# The Landau critical velocity: from a Galilean boost to impurities in Rb-87

A uniform fluid of $N$ identical bosons of mass $m$ fills a volume $\Omega$, taken large enough that momenta are continuous. The density is $n=N/\Omega$, the temperature is zero and the motion is nonrelativistic. The forces between the atoms depend on their separations.

In its rest frame the fluid has a ground state of energy $E_0$ and zero momentum. Its excited states are taken to consist of elementary excitations whose energies and momenta add. An excitation of momentum $\mathbf p$ has an energy $\varepsilon(p)>0$ that depends on the magnitude $p=|\mathbf p|>0$. The function $\varepsilon(p)$ is called the spectrum.

## Problem 1. An excitation in a moving fluid

The fluid flows with uniform velocity $\mathbf v$ past an obstacle. Find the energy needed, in the frame of the obstacle, to add an excitation that has momentum $\mathbf p$ in the rest frame of the fluid.

**Solution.** On passing to the obstacle's frame, each atomic momentum $\mathbf p_j$ becomes $\mathbf p_j+m\mathbf v$. The separations, and with them the interaction energy, stay the same. The kinetic energy becomes

$$\sum_j\frac{|\mathbf p_j+m\mathbf v|^2}{2m}=\sum_j\frac{p_j^2}{2m}+\mathbf P\cdot\mathbf v+\frac12Nmv^2,$$

where $\mathbf P=\sum_j\mathbf p_j$. A state of energy $E$ and momentum $\mathbf P$ in the rest frame therefore has the energy $E+\mathbf P\cdot\mathbf v+\frac12Nmv^2$ in the obstacle's frame.

> **Predict.** At fixed $p$, which costs less energy: an excitation directed with the flow or one directed against it?

Insert $E=E_0$, $\mathbf P=0$ for the ground state and $E=E_0+\varepsilon(p)$, $\mathbf P=\mathbf p$ for the excited state. The difference is

$$\varepsilon'(\mathbf p)=\varepsilon(p)+\mathbf p\cdot\mathbf v. \tag{1}$$

The cost is least, $\varepsilon(p)-pv$, when $\mathbf p$ points against the flow.

## Problem 2. The criterion

Let the obstacle be infinitely heavy, so that it acts as a static potential. Treat this potential as a perturbation that leaves the spectrum and the uniform flow unchanged. Find the speed below which it cannot create excitations.

**Solution.** A static potential can change the momentum of the fluid, but it conserves the fluid's energy in the obstacle's frame. Creating one excitation thus requires $\varepsilon'(\mathbf p)=0$. With $\theta$ the angle between $\mathbf p$ and $\mathbf v$, this reads

$$\cos\theta=-\frac{\varepsilon(p)}{pv}.$$

> **Predict.** Which quantity sets the threshold: the smallest energy $\varepsilon$, the smallest slope $d\varepsilon/dp$ or the smallest ratio $\varepsilon/p$?

A cosine cannot lie below $-1$, so a solution needs $v\ge\varepsilon(p)/p$ for some $p$. The ratio decides, and the **Landau critical velocity** is

$$v_c=\inf_{p>0}\frac{\varepsilon(p)}{p}. \tag{2}$$

The infimum is the greatest lower bound. It equals the minimum when a minimum exists, and it also covers a lowest value that is approached as $p\to0$.

For $v<v_c$, every excitation has $\varepsilon'\ge p(v_c-v)>0$. A sum of positive costs is positive, so the creation of several excitations at once is forbidden as well, and the flow loses no momentum to them. For $v>v_c$, some $p$ has $\varepsilon(p)/p<v$, and energy conservation is met at the angle given above.

If the minimum lies at a nonzero $p$ where the spectrum is smooth, setting the derivative of $\varepsilon/p$ to zero gives

$$\frac{d\varepsilon}{dp}=\frac{\varepsilon}{p}. \tag{3}$$

At that momentum a straight line from the origin, of slope $v_c$, is tangent to the spectrum.

## Problem 3. The ideal Bose gas

In the ground state of an ideal Bose gas, all atoms have zero momentum. Find $v_c$.

> **Predict.** Is complete condensation enough to give a nonzero critical velocity?

**Solution.** An excitation is one atom lifted from the condensate to momentum $\mathbf p$. Its energy is the free kinetic energy

$$e_p=\frac{p^2}{2m}.$$

The ratio $e_p/p=p/(2m)$ tends to zero with $p$, so

$$v_c=0.$$

At any $v>0$, the condition $\varepsilon'=0$ is solved by $p=-2mv\cos\theta$ for each direction with $\cos\theta<0$. The same condition can be written $|m\mathbf v+\mathbf p|=mv$: an atom arriving with momentum $m\mathbf v$ scatters elastically from the obstacle. Condensation by itself therefore does not protect the flow.

## Problem 4. The weakly interacting gas

Let the atoms repel through a contact potential $g\,\delta(\mathbf r)$ with $g=4\pi\hbar^2a_s/m$. Here $a_s>0$ is the scattering length in the Born approximation, and the gas is dilute, $na_s^3\ll1$. Let $\hat a_{\mathbf p}$ annihilate an atom of momentum $\mathbf p$.

Use the Bogoliubov approximation: replace $\hat a_0$ and $\hat a_0^\dagger$ by $\sqrt{N_0}$, where $N_0$ is the number of condensed atoms, and keep terms up to second order in the other operators. Find the spectrum and $v_c$.

**Solution.** The interaction energy is

$$\frac{g}{2\Omega}\sum_{\mathbf k,\mathbf k',\mathbf q}\hat a^\dagger_{\mathbf k+\mathbf q}\hat a^\dagger_{\mathbf k'-\mathbf q}\hat a_{\mathbf k'}\hat a_{\mathbf k}.$$

Write $N_0=N-\hat N_{\rm ex}$, with $\hat N_{\rm ex}=\sum_{\mathbf p\ne0}\hat a^\dagger_{\mathbf p}\hat a_{\mathbf p}$. To second order, the term with four condensate operators gives $\frac12gnN-gn\hat N_{\rm ex}$. The terms with two condensate operators give $2gn\hat N_{\rm ex}$, together with terms that create or destroy pairs of opposite momenta. Adding the kinetic energy yields

$$\hat H=\frac{gnN}{2}+\sum_{\mathbf p\ne0}\left[A\,\hat a^\dagger_{\mathbf p}\hat a_{\mathbf p}+\frac B2\left(\hat a^\dagger_{\mathbf p}\hat a^\dagger_{-\mathbf p}+\hat a_{\mathbf p}\hat a_{-\mathbf p}\right)\right],$$

with $A=e_p+gn$ and $B=gn$. Substitute

$$\hat a_{\mathbf p}=\hat b_{\mathbf p}\cosh\varphi-\hat b^\dagger_{-\mathbf p}\sinh\varphi,$$

which preserves the Bose commutation rules for real $\varphi(p)$. The pair terms in the new operators carry the factor $B\cosh2\varphi-A\sinh2\varphi$, and $\hat b^\dagger_{\mathbf p}\hat b_{\mathbf p}$ carries $A\cosh2\varphi-B\sinh2\varphi$. The choice

$$\cosh2\varphi=\frac A\varepsilon,\qquad \sinh2\varphi=\frac B\varepsilon,\qquad \varepsilon=\sqrt{A^2-B^2} \tag{4}$$

makes the first factor zero and the second equal to $\varepsilon$. Up to a constant, $\hat H=\sum_{\mathbf p\ne0}\varepsilon(p)\,\hat b^\dagger_{\mathbf p}\hat b_{\mathbf p}$, so $\hat b^\dagger_{\mathbf p}$ creates an elementary excitation.

> **Predict.** Factor $A^2-B^2$. With which power of $p$ does $\varepsilon$ start, and what does that do to $\varepsilon/p$?

Since $A^2-B^2=e_p(e_p+2gn)$,

$$\varepsilon(p)=p\sqrt{c^2+\frac{p^2}{4m^2}},\qquad c=\sqrt{\frac{gn}{m}}=\frac{\hbar}{m}\sqrt{4\pi na_s}. \tag{5}$$

The spectrum starts linearly, $\varepsilon\simeq cp$, which identifies $c$ as the speed of sound. The ratio $\varepsilon/p$ increases with $p$ and tends to $c$ as $p\to0$. Hence

$$v_c=c.$$

Letting $g\to0$ recovers the result of Problem 3.

## Problem 5. A roton minimum

A local minimum of the spectrum at a nonzero momentum $p_0$ is called a roton minimum. Model this branch by

$$\varepsilon(p)=\Delta+\frac{(p-p_0)^2}{2\mu},$$

with positive gap $\Delta$ and effective mass $\mu$. Suppose that the parabola extends past the tangent point of Eq. (3), and that the rest of the spectrum lies above that tangent. Find $v_c$.

> **Predict.** At the bottom of the parabola, $\varepsilon/p=\Delta/p_0$. Is the critical velocity above or below this value?

**Solution.** Expanding the square gives

$$\frac{\varepsilon}{p}=\frac{p_0^2+2\mu\Delta}{2\mu p}+\frac{p}{2\mu}-\frac{p_0}{\mu}.$$

This function is convex for $p>0$, and its derivative vanishes at $p_t=\sqrt{p_0^2+2\mu\Delta}$. By Eq. (3), $v_c$ is the slope of the spectrum there:

$$v_c=\frac{p_t-p_0}{\mu}=\frac{\Delta}{p_0}\,\frac{2}{1+\sqrt{1+\eta}},\qquad \eta=\frac{2\mu\Delta}{p_0^2}. \tag{6}$$

From $1<\sqrt{1+\eta}<1+\eta/2$ and $1/(1+\eta/4)>1-\eta/4$ it follows that

$$\frac{\Delta}{p_0}\left(1-\frac\eta4\right)<v_c<\frac{\Delta}{p_0}.$$

The critical velocity lies below $\Delta/p_0$, by a fraction less than $\eta/4$. Thus $v_c\approx\Delta/p_0$ for a narrow minimum, $\eta\ll1$. For an assumed $\eta$ of 0.1, the ratio of $v_c$ to $\Delta/p_0$ is 0.976.

## Problem 6. An obstacle that recoils

Replace the obstacle by an impurity atom of mass $M$ that moves with velocity $\mathbf w$ through the fluid at rest. Take its energy to be its free kinetic energy plus a constant. Find the threshold speed for the spectrum (5), and the momenta that can be emitted above it.

**Solution.** After emitting an excitation of momentum $\mathbf p$, the impurity has momentum $M\mathbf w-\mathbf p$. Energy conservation requires

$$\frac12Mw^2=\frac{|M\mathbf w-\mathbf p|^2}{2M}+\varepsilon(p),$$

that is,

$$\mathbf p\cdot\mathbf w=\varepsilon(p)+\frac{p^2}{2M}. \tag{7}$$

The fluid moves with velocity $\mathbf v=-\mathbf w$ relative to the impurity, so for $M\to\infty$ this is the condition $\varepsilon'=0$ of Problem 2. Because $\mathbf p\cdot\mathbf w\le pw$, the threshold for one excitation is

$$w_c=\inf_{p>0}\left[\frac{\varepsilon(p)}{p}+\frac{p}{2M}\right].$$

> **Predict.** The recoil term is positive. Does a light impurity have a higher threshold in the Bogoliubov gas than a heavy one?

Both terms increase with $p$, and the recoil term vanishes as $p\to0$. Therefore $w_c=c$ for every mass $M$.

Emitting several excitations does not lower the threshold. If their momenta $\mathbf q_j$ add up to $\mathbf K$, energy conservation gives

$$Kw\ge\mathbf K\cdot\mathbf w=\sum_j\varepsilon(q_j)+\frac{K^2}{2M}>c\sum_jq_j\ge cK,$$

which again demands $w>c$.

To find the momenta allowed in a single emission, define

$$x=\frac{p}{2mc},\qquad u=\frac wc,\qquad r=\frac mM.$$

Equation (7) can be met by some direction of $\mathbf p$ when $\sqrt{1+x^2}+rx\le u$. The left side rises steadily from 1, so for $u>1$ the allowed range is $0<x\le x_m$, with equality at $x_m$. Isolating the square root and squaring gives

$$(1-r^2)x_m^2+2urx_m-(u^2-1)=0.$$

The root with $rx_m<u$, which solves the unsquared equation, is

$$x_m=\frac{u^2-1}{ur+\sqrt{u^2-1+r^2}}. \tag{8}$$

The largest momentum, $p_m=2mcx_m$, is emitted along $\mathbf w$.

## Problem 7. The emission rate

Let the impurity be distinguishable from the gas atoms and keep its internal state. It couples to them through a contact potential of strength $g_i=2\pi\hbar^2a_i/m_r$, where $a_i$ is the Born scattering length and $m_r=mM/(m+M)$ is the reduced mass. Use Fermi's golden rule, to lowest order in $g_i$, to find the rate $\Gamma$ at which single excitations are emitted.

**Solution.** An impurity at position $\mathbf R$ has the interaction energy $g_i\hat\rho(\mathbf R)$, where $\hat\rho$ is the density operator of the gas. Keep the terms linear in the noncondensate operators and set $N_0=N$ in them:

$$g_i\hat\rho(\mathbf R)=g_in+\frac{g_i\sqrt N}{\Omega}\sum_{\mathbf p\ne0}e^{-i\mathbf p\cdot\mathbf R/\hbar}\left(\hat a^\dagger_{\mathbf p}+\hat a_{-\mathbf p}\right).$$

The first term is a constant. In the second, the exponential removes momentum $\mathbf p$ from the impurity, and

$$\hat a^\dagger_{\mathbf p}+\hat a_{-\mathbf p}=e^{-\varphi}\left(\hat b^\dagger_{\mathbf p}+\hat b_{-\mathbf p}\right).$$

The squared matrix element for one emission is therefore $g_i^2nS(p)/\Omega$, where Eq. (4) gives

$$S(p)=e^{-2\varphi}=\frac{A-B}{\varepsilon}=\frac{e_p}{\varepsilon}=\frac{x}{\sqrt{1+x^2}}.$$

> **Predict.** Both $S$ and the allowed range of momenta shrink to zero at threshold. With which power of $w-c$ does the rate begin?

Replacing the sum over final momenta by $\Omega\int d^3p/(2\pi\hbar)^3$, the golden rule reads

$$\Gamma=\frac{2\pi}{\hbar}g_i^2n\int\frac{d^3p}{(2\pi\hbar)^3}\,S(p)\,\delta\!\left(\varepsilon(p)+\frac{p^2}{2M}-\mathbf p\cdot\mathbf w\right).$$

The integral of the delta function over directions is $2\pi/(pw)$ for $p<p_m$ and zero for $p>p_m$. Hence

$$\Gamma=\frac{g_i^2n}{2\pi\hbar^4w}\int_0^{p_m}pS(p)\,dp=\frac{2g_i^2nm^2c^2}{\pi\hbar^4w}\int_0^{x_m}\frac{x^2\,dx}{\sqrt{1+x^2}}.$$

The last integrand has the antiderivative $\frac12\left(x\sqrt{1+x^2}-\operatorname{arsinh}x\right)$. With $\sigma=4\pi a_i^2$ and $m/m_r=1+r$, the result is

$$\Gamma=n\sigma wF,\qquad F=\frac{(1+r)^2}{u^2}\left[x_m\sqrt{1+x_m^2}-\operatorname{arsinh}x_m\right] \tag{9}$$

for $u>1$, and $F=0$ for $u\le1$.

As $u\to1$ from above at fixed $r>0$, Eq. (8) gives $x_m\simeq(u-1)/r$, and the bracket tends to $\frac23x_m^3$. The rate begins with the third power:

$$F\simeq\frac{2(1+r)^2}{3r^3}\,(u-1)^3.$$

As $u\to\infty$, $x_m\simeq u/(1+r)$ and $F\to1$. This limit includes $c\to0$ at fixed $w$, so $n\sigma w$ is the rate in the ideal gas, and $F$ is the rate relative to that gas.

For equal masses, $x_m=\frac12(u-1/u)=\sinh(\ln u)$, and Eq. (9) reduces to

$$F=1-\frac1{u^4}-\frac{4\ln u}{u^2}.$$

## Problem 8. Impurity atoms in Rb-87

Model a Rb-87 condensate as the gas of Problem 4, with an atomic mass of 87 amu, a density of 1.0 × 10¹⁴ cm⁻³ and an assumed scattering length $a_s$ of 5 nm. Consider two impurities: a Rb-87 atom in another internal state, with $M=m$, and a K-41 atom of mass 41 amu. For both, take an assumed $a_i$ of 4 nm. The results below belong to this model.

(a) Find the threshold speed and threshold kinetic energy of each impurity.

(b) Find the probability $Q$ of at least one emission along a path $L$ of 20 µm, at initial speeds of 1.5, 2.5, 4 and 10 mm/s. Compare with an ideal gas of the same density.

(c) The Rb-87 impurity starts at 4 mm/s and emits the largest allowed momentum. Can it emit again?

(d) What density would prevent emission at 4 mm/s altogether?

**Solution.** (a) The gas parameter $na_s^3$ is 1.25 × 10⁻⁵, which meets the premise of diluteness. Equation (5) gives a sound speed of 1.83 mm/s, and by Problem 6 this is the threshold for both impurities. The threshold energies depend on the mass: $Mc^2/(2k_B)$, with $k_B$ the Boltzmann constant, is 17.5 nK for Rb-87 and 8.25 nK for K-41.

> **Predict.** At which of the four speeds does the impurity cross without emitting? Would it do so in the ideal gas?

(b) Until its first emission the impurity keeps its speed, so the probability of no emission in the time $L/w$ is $e^{-\Gamma L/w}$. Thus

$$Q=1-e^{-n\sigma LF}.$$

Here $n\sigma L$ is 0.402, and Eqs. (8) and (9) give the following values.

| $w$ (mm/s) | $w/c$ | $F$, Rb-87 | $Q$ (%), Rb-87 | $F$, K-41 | $Q$ (%), K-41 |
|---|---|---|---|---|---|
| 1.5 | 0.820 | 0 | 0 | 0 | 0 |
| 2.5 | 1.37 | 0.0443 | 1.76 | 0.0158 | 0.635 |
| 4 | 2.19 | 0.302 | 11.4 | 0.161 | 6.28 |
| 10 | 5.47 | 0.771 | 26.7 | 0.633 | 22.5 |

In the ideal gas $F=1$, so $Q$ is 33.1 % for both impurities at each of these speeds. In the interacting gas the slowest impurities are below $c$ and emit nothing. At the other three speeds $Q$ stays below the ideal-gas value, and it is smaller for K-41 than for Rb-87, although their thresholds coincide.

Compared with the ideal gas, where $Q$ is 33.1 % at every speed, the interacting gas gives a lower emission probability for both impurities, as the plot of $Q$ against $w$ shows for $L$ = 20 µm and $n$ = 1.0 × 10¹⁴ cm⁻³. Both curves are zero up to the same threshold, $c$ = 1.83 mm/s, and leave it as $(w-c)^3$. They then climb toward the ideal-gas value, with the lighter K-41 staying below Rb-87.

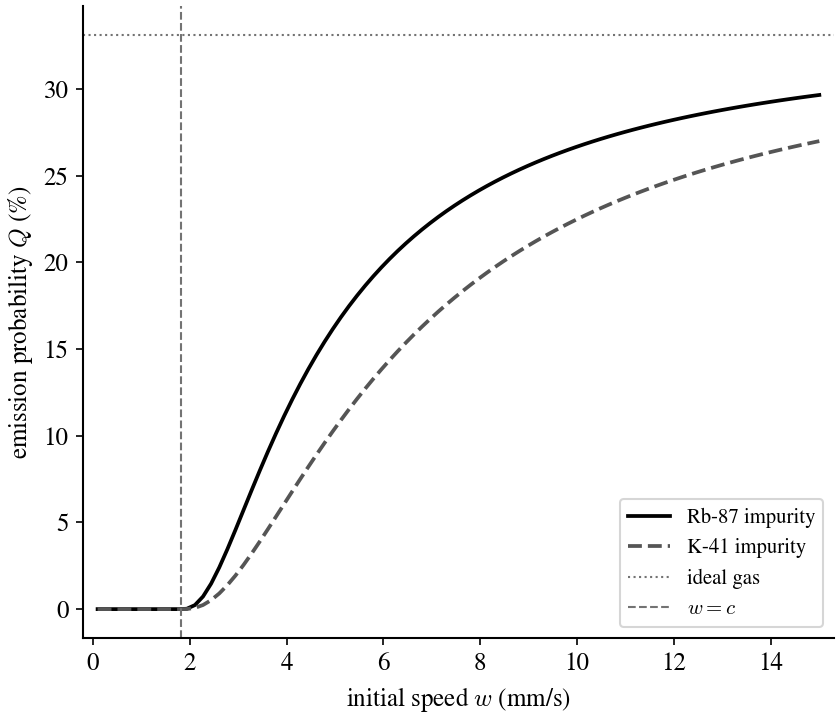

> **Predict.** Can a single emission take the impurity from above the critical velocity to below it?

(c) For equal masses, $p_m=mc(u-1/u)=m(w-c^2/w)$. This momentum is emitted along $\mathbf w$, so the final speed is

$$w-\frac{p_m}{m}=\frac{c^2}{w}.$$

That is 0.837 mm/s, which is below $c$. The impurity keeps moving but can create no further excitation in the condensate.

(d) Emission is forbidden when $c\ge w$. By Eq. (5) this requires

$$n\ge\frac{m^2w^2}{4\pi\hbar^2a_s}.$$

At a density of 4.78 × 10¹⁴ cm⁻³, where $na_s^3$ is 5.97 × 10⁻⁵ and the gas is still dilute, the Landau critical velocity of the model condensate reaches 4 mm/s. Impurities of either mass then cross it at this or any lower speed without creating an excitation.